## Predicting leftover charge in a long photogate

A photogate in a time-of-flight sensor has length $L=$ 30 µm. Electrons leave at $x=L$ through a transfer gate that is open for $t_w=$ 100 ns. How does the leftover charge respond if the gate is shortened, the signal grows, or the gate dielectric is thinned?

**Model.** The end $x=0$ reflects electrons, and the end $x=L$ is a perfect sink, $n(L,t)=0$. The sheet density $n$ counts electrons per area, and $q>0$ is the elementary charge. Thermal diffusion and fringing fields are set to zero. The capacitance per area is $C=\varepsilon_r\varepsilon_0/d$. The assumed parameters are mobility $\mu=$ 600 cm²/(V s), dielectric thickness $d=$ 10 nm, relative permittivity $\varepsilon_r=$ 4, and initial density at the reflecting end $n_0=$ 10¹² cm⁻².

### Step 1: Find the clock

**Pause.** If the density everywhere is halved, what happens to the electron flux?

The local potential is a constant minus $qn/C$, so the electron flux towards the sink is

$$J=-\frac{\mu q}{C}\,n\,\frac{\partial n}{\partial x}.$$

Both factors halve, so the flux drops to one quarter. Continuity gives

$$\frac{\partial n}{\partial t}=\frac{\mu q}{C}\frac{\partial}{\partial x}\left(n\frac{\partial n}{\partial x}\right).$$

Try $n=n_0 f(\xi)/(1+t/t_0)$ with $\xi=x/L$, and let the initial density have this same profile. The time factors cancel:

$$(ff')'=-\lambda f,\qquad \lambda=\frac{L^2C}{\mu q n_0t_0},$$

with $f(0)=1$, $f'(0)=0$, $f(1)=0$. Multiplying by $ff'$ and integrating from the reflecting end gives

$$(ff')^2=\frac{2\lambda}{3}(1-f^3).$$

Since $f$ falls towards the sink, take the negative root and integrate across the channel:

$$\sqrt{\frac{2\lambda}{3}}=\int_0^1\frac{f\,df}{\sqrt{1-f^3}}=\frac{B}{3},\qquad B=\mathrm B\!\left(\tfrac23,\tfrac12\right),$$

where $\mathrm B$ is the beta function. Hence $\lambda=B^2/6$ and

$$t_0=\frac{6}{B^2}\frac{L^2C}{\mu qn_0},\qquad \frac{6}{B^2}=0.896.$$

The profile has mean $\int_0^1 f\,d\xi=2/B$. The leftover fraction $r$ and the leftover electron number per gate width $N$ are therefore

$$r=\frac{1}{1+t_w/t_0},\qquad N=\frac{2}{B}\,n_0L\,r.$$

For the starting design, $t_0=$ 29.7 ns and $r=$ 0.229.

### Step 2: Build a prediction rule

**Pause.** If $t_0$ doubles, does the leftover fraction double?

Let $t_0$ change by a factor $s$, and write $\tau=t_w/t_0$ for the starting design. The fraction changes by

$$\rho=\frac{s(1+\tau)}{s+\tau}.$$

From $\rho-s=s(1-s)/(s+\tau)$ and $\rho-1=\tau(s-1)/(s+\tau)$, the factor $\rho$ lies between 1 and $s$. Doubling $t_0$ raises the fraction, but by less than a factor of two.

### Step 3: Predict four changes

Cover the explanations and choose a sign and a range for each change. Every change starts from the original design.

**A. Halve $L$, keeping $n_0$.** The clock has $s=1/4$, so the fraction falls by a factor between 1/4 and 1. The initial electron number also halves. Thus $N$ changes by a factor between 1/8 and 1/2.

**B. Double $n_0$.** Stronger repulsion gives $s=1/2$, so the fraction falls. But twice as many electrons start, so $N$ changes by $2\rho$, between 1 and 2. More electrons remain, although a smaller fraction does. As $n_0$ grows without bound, their number approaches

$$N_\infty=\frac{12}{B^3}\frac{L^3C}{\mu q t_w}.$$

**C. Halve $d$, keeping $n_0$.** Capacitance doubles, the same charge makes half the potential difference, and $s=2$. Both $r$ and $N$ rise by the same factor, between 1 and 2.

**D. Halve $d$, keeping the initial end-to-end potential difference $V_0=qn_0/C$.** Now $n_0$ doubles with $C$. Since

$$t_0=\frac{6}{B^2}\frac{L^2}{\mu V_0},$$

the clock and fraction stay fixed, while $N$ doubles.

The leftover number $N$ rises with the initial density $n_0$ but flattens towards $N_\infty$, so for the starting thickness the step from the original to the doubled density, change B, is small. The curve for half the thickness lies higher: it gives change C at the original density and change D at the doubled one. Both curves hold $L=$ 30 µm, $t_w=$ 100 ns, $\mu=$ 600 cm²/(V s) and $\varepsilon_r=$ 4 fixed.

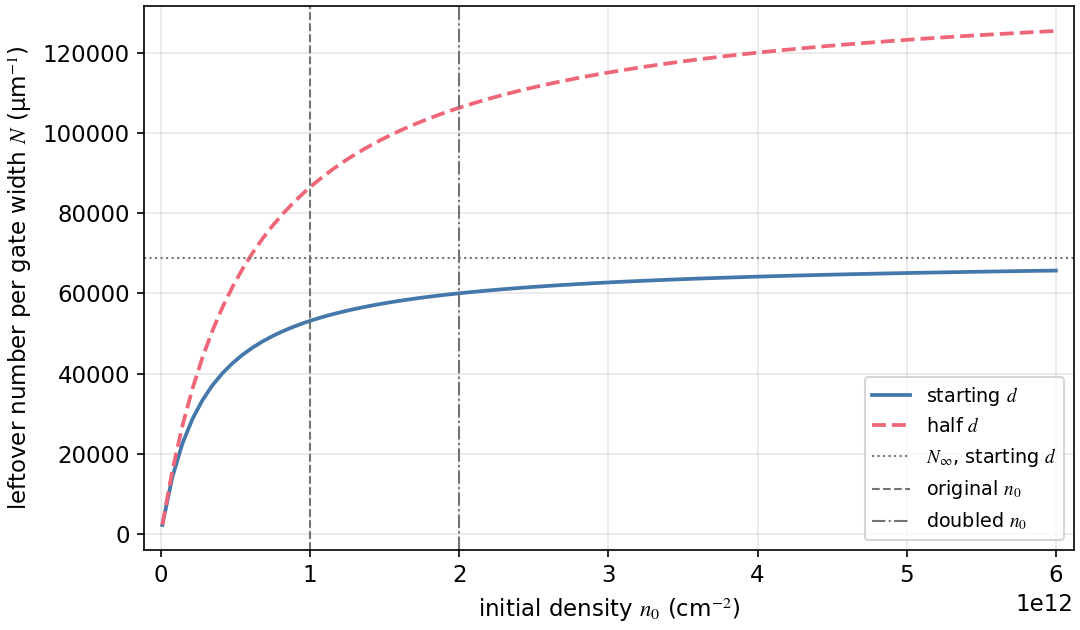

### Step 4: Check the sizes

| Design | $t_0$ (ns) | $r$ | $N$ (electrons per µm width) | $N$ relative to start |
|---|---:|---:|---:|---:|
| Start | 29.7 | 0.229 | 5.31 × 10⁴ | 1 |
| A: half length | 7.43 | 0.0692 | 8020 | 0.151 |
| B: double density | 14.9 | 0.129 | 6.00 × 10⁴ | 1.13 |
| C: half thickness, fixed density | 59.4 | 0.373 | 8.65 × 10⁴ | 1.63 |
| D: half thickness, fixed potential difference | 29.7 | 0.229 | 1.06 × 10⁵ | 2 |

**Last pause.** Which change reduces the leftover number? Change A does. Change B lowers the fraction but raises the number, and changes C and D raise the number too.